# Limiting current density at an electrodeionisation membrane: limits and scaling

**Problem.** Sodium chloride leaves the diluate of an electrodeionisation cell, its cations passing through a cation-exchange membrane. Find the limiting current density, its scaling, its small and large regimes with their leading corrections, and the crossovers.

## 1. Model and limiting current

A flat, unstirred film occupies $0<x<d$. At $x=0$ it meets mixed solution of concentration $c$ (equivalent and molar concentrations coincide for a 1:1 salt), and at $x=d$ the membrane. The solution is ideal and dilute, with uniform temperature $T$, permittivity $\varepsilon$ and ion diffusivities $D_\pm$. The model contains the two salt ions and excludes the dissociation of water.

The fluxes $J_\pm$ and the current density $i=F(J_+-J_-)$ count positive towards the membrane. With Faraday constant $F$, gas constant $R$, electric potential $\phi$ and $\psi=F\phi/RT$, the Nernst–Planck equations are

$$J_\pm=-D_\pm\left(c_\pm'\pm c_\pm\psi'\right),\tag{1}$$

where a prime means $\partial/\partial x$. Cations carry a constant fraction $t_m$ of the current in the membrane, so $FJ_+=t_mi$ and $FJ_-=-(1-t_m)i$ at $x=d$.

Assume electroneutrality, $c_+=c_-=n$, until Section 6. Eliminating $\psi'$ from (1) gives

$$J_+=-Dn'+\frac{t_si}{F},\qquad D=\frac{2D_+D_-}{D_++D_-},\qquad t_s=\frac{D_+}{D_++D_-}.\tag{2}$$

At the membrane, therefore, $(t_m-t_s)i=-FDn'$. In the steady state the fluxes are uniform and $n$ is linear in $x$. For $t_m>t_s$ it falls towards the membrane, where it vanishes at

$$\boxed{i_{\lim}=\frac{FDc}{d\,(t_m-t_s)}}\tag{3}$$

With $j=i/i_{\lim}$ the profile is $n=c(1-jx/d)$.

## 2. Dimensional analysis

Besides the pure numbers $t_m$ and $t_s$, the neutral steady problem contains $i_{\lim}$, $F$, $c$, $D$, $d$ and $RT$: six quantities in five independent dimensions (mass, length, time, charge, amount). Buckingham's theorem leaves one group. No other quantity can cancel the mass in $RT$, so

$$\frac{i_{\lim}d}{FDc}=f(t_m,t_s),$$

and (3) supplies $f=1/(t_m-t_s)$. A potential drop $V=\phi(0)-\phi(d)$ across the film, an elapsed time $\tau$ and the permittivity each add one group:

$$u=\frac{FV}{RT},\qquad \theta=\frac{D\tau}{d^2},\qquad \frac{\lambda}{d}\quad\text{with}\quad\lambda^2=\frac{\varepsilon RT}{2F^2c}.$$

Here $\lambda$ is the Debye length of the bulk.

## 3. Small and large voltage

Equation (1) gives $J_+/D_++J_-/D_-=-2n'$ and $J_+/D_+-J_-/D_-=-2n\psi'$. Their ratio is a constant $g$ in the steady state, so

$$\psi(x)-\psi(0)=g\ln\frac nc,\qquad g=\frac{t_m(1-t_s)+(1-t_m)t_s}{t_m-t_s}.$$

Setting $x=d$ yields

$$j=1-e^{-u/g}.\tag{4}$$

- For $u\ll g$, $j=(u/g)\,[1-u/(2g)+\dots]$: the response is linear, and depletion lowers it at second order.
- For $u\gg g$, the current approaches $i_{\lim}$ with relative deficit $e^{-u/g}$.

The linear asymptote meets the plateau at $u=g$.

## 4. Selectivity and diffusivity ratio

Put $\ell=1-t_m$ and $r=D_+/D_-$. Since $D/(1-t_s)=2D_+$ and $1/(1-t_s)=1+r$, equation (3) becomes

$$i_{\lim}=\frac{i_0}{1-\ell(1+r)}=\frac{i_0}{t_m-\ell r},\qquad i_0=\frac{2FD_+c}{d}.\tag{5}$$

**High selectivity.** For $\ell(1+r)\ll1$, $i_{\lim}=i_0[1+\ell(1+r)+\dots]$. At $\ell=0$ the anions are at rest and $D_-$ drops out. Then $g=1$, so migration and diffusion carry equal cation fluxes, which accounts for the factor 2 in $i_0$. Anion leakage doubles the limit at $t_m=(1+t_s)/2$.

**Low selectivity.** As $\delta=t_m-t_s\to0$, both $i_{\lim}$ and $g$ diverge as $1/\delta$. The numerator of $g$ is $2t_s(1-t_s)+\delta(1-2t_s)$, and expanding (4) at fixed $u$ gives

$$i=\frac{F(D_++D_-)c\,u}{d}\left[1-\frac{1-2t_s+u/2}{2t_s(1-t_s)}\,\delta+\dots\right].$$

The leading term is Ohm's law for an undepleted film.

**Diffusivity ratio.** At fixed $D_+$ and $\ell r\ll t_m$, $i_{\lim}=(i_0/t_m)(1+\ell r/t_m+\dots)$. The limit reaches twice $i_0/t_m$ at $r=t_m/(2\ell)$ and diverges at $r=t_m/\ell$. For larger $r$ one has $t_m<t_s$, and a positive current enriches the film.

## 5. Thick films and short times

Start from $n=c$ and hold $n(d)=0$ for $\tau>0$. Neutrality makes $i$ uniform, so (2) and cation conservation give $\partial n/\partial\tau=Dn''$. Separation of variables yields

$$\frac nc=1-\frac xd+\sum_{k=1}^\infty\frac{2(-1)^{k+1}}{k\pi}\sin\frac{k\pi x}{d}\,e^{-k^2\pi^2\theta}.$$

The membrane condition reads $j=-d\,n'(d)/c$. Hence

$$j=1+2\sum_{k=1}^\infty e^{-k^2\pi^2\theta}=\frac{1}{\sqrt{\pi\theta}}\left(1+2\sum_{k=1}^\infty e^{-k^2/\theta}\right),\tag{6}$$

where the second form follows by Poisson summation.

- For $\theta\gg1$, equation (3) holds with relative correction $2e^{-\pi^2\theta}$.
- For $\theta\ll1$, $i=Fc\sqrt{D/(\pi\tau)}/(t_m-t_s)$, independent of $d$, with relative correction $2e^{-1/\theta}$.

The asymptotes cross at $\theta=1/\pi$, where $j$ = 1.086.

## 6. Thin films and low concentration

Poisson's equation is $c_+-c_-=-2c\lambda^2\psi''$. Inserting the potential of Section 3 gives the relative charge imbalance at the membrane,

$$\frac{c_+-c_-}{2n}=\frac{g\,(j\lambda/d)^2}{(1-j)^3}.$$

For $g\lambda^2\ll d^2$ it reaches unity at $1-j\approx(g\lambda^2/d^2)^{1/3}$. The neutrality premise of (4) requires $1-j$ to be much larger than this.

To go beyond it, take a steady state with $t_m=1$, so that $j=i/i_0$. Equation (1) with Poisson's equation gives

$$\left(c_++c_--c\lambda^2\psi'^2\right)'=-\frac{J_+}{D_+}=-\frac{2cj}{d}.$$

Assume $j\lambda\ll d$ and drop $\lambda^2\psi'(0)^2\approx(j\lambda/d)^2$. Integration then yields

$$c_++c_--c\lambda^2\psi'^2=2c\,(1-jx/d).$$

For $j>1$ the right side is negative beyond $x_0=d/j$, in a charged layer of width $L=d-x_0$. Keeping the field term there gives $-\psi'=\sqrt{2j(x-x_0)/d}\,/\lambda$. The drop $U$ across this layer satisfies $v=FU/RT=\tfrac23L|\psi'(d)|$, and squaring gives

$$\frac{(j-1)^3}{j^2}=w,\qquad w=\frac98\left(\frac{v\lambda}{d}\right)^2=\frac{9\varepsilon U^2}{16RT\,c\,d^2}.\tag{7}$$

Migration carries the current in the layer, so $c_+=2cj/(d|\psi'|)$. At the membrane this omitted term is $2/(3v)$ times the field term, and (7) therefore presupposes $v\gg1$.

- For $w\ll1$ (large $c$ or $d$), $j=1+w^{1/3}+\dots$. At fixed $U$ the relative correction to (3) scales as $c^{-1/3}d^{-2/3}$.
- For $1\ll w\ll v^{2/3}$, $w=j-3+O(1/j)$, so $j=w+3+\dots$. The upper bound expresses the premise $j\lambda\ll d$, since $j\lambda/d\approx\sqrt{8w^3/9}\,/v$. Within this window of $c$ or $d$ the leading current, $i=9\varepsilon FD_+U^2/(8RTd^3)$, is limited by space charge and independent of $c$.

Define the crossover by $j=2$, which gives $w=1/4$.

## 7. Numbers

Take $c$ = 0.1 mol/m³ and $T$ = 298 K. Represent sodium chloride and the membrane by a model with these assumed parameters: $D_+$ = 1.3 × 10⁻⁹ m²/s, $D_-$ = 2.0 × 10⁻⁹ m²/s, relative permittivity 80, $t_m$ = 0.98 and $d$ = 50 µm. The following results are the model's.

Equation (2) gives $D$ = 1.58 × 10⁻⁹ m²/s and $t_s$ = 0.394. Then (3) gives

**$i_{\lim}$ = 0.519 A/m².**

This exceeds $i_0$ = 0.502 A/m² by 3.41 %; the first-order term of (5) gives 3.30 %. Further, $r$ = 0.65, $g$ = 1.03 and $\lambda$ = 30.7 nm, so the charge imbalance reaches unity at $1-j\approx$ 0.0073.

For the charged layer take $t_m=1$ and $U$ = 1 V. Then $w$ = 6.43 × 10⁻⁴, and (7) puts the current 9.2 % above $i_0$, against 8.6 % from the leading correction. Both premises are met: $2/(3v)$ = 0.017 and $j\lambda/d$ = 6.7 × 10⁻⁴, the latter rising to 0.024 at $w=1/4$.

The current rises ever further above the neutral limit $j=1$ as the film thins, reaching twice that limit at $d$ = 2.54 µm, while the leading form $1+w^{1/3}$ falls increasingly short of it. The curves show $j=i/i_0$ from (7) and this approximation against $d$, at fixed $t_m=1$, $U$ = 1 V and $c$ = 0.1 mol/m³. In thick films they merge, and the excess over the neutral limit decays only as $d^{-2/3}$.

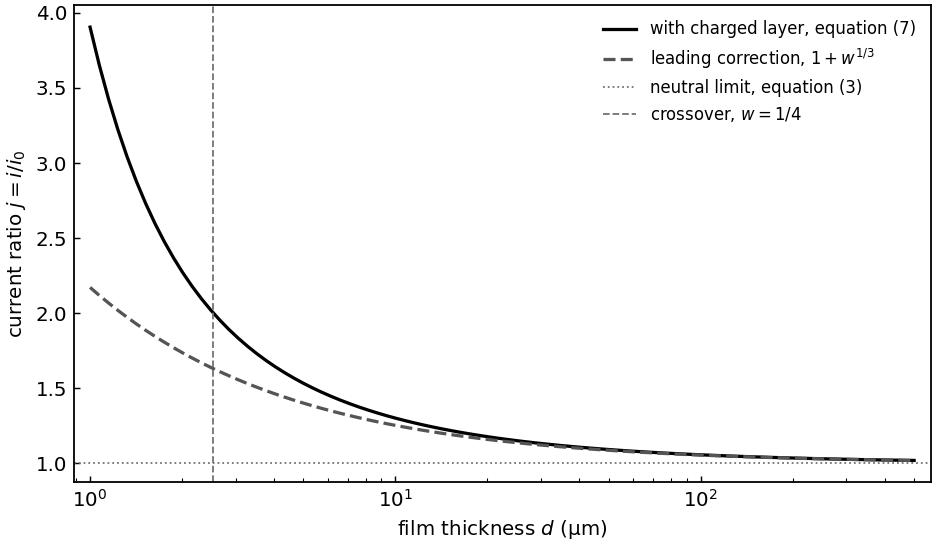

Each crossover below varies one parameter with the others held fixed.

| Parameter | Condition | Crossover value |
|---|---|---|
| Film voltage $V$ | $u=g$ | 26.4 mV |
| Transport number $t_m$ | $i_{\lim}=2i_0$ | 0.697 |
| Diffusivity ratio $r$ | $i_{\lim}=2i_0/t_m$ | 24.5 |
| Time $\tau$ | $\theta=1/\pi$ | 0.505 s |
| Thickness $d$, with $t_m=1$ | $w=1/4$ | 2.54 µm |
| Concentration $c$, with $t_m=1$ | $w=1/4$ | 2.57 × 10⁻⁴ mol/m³ |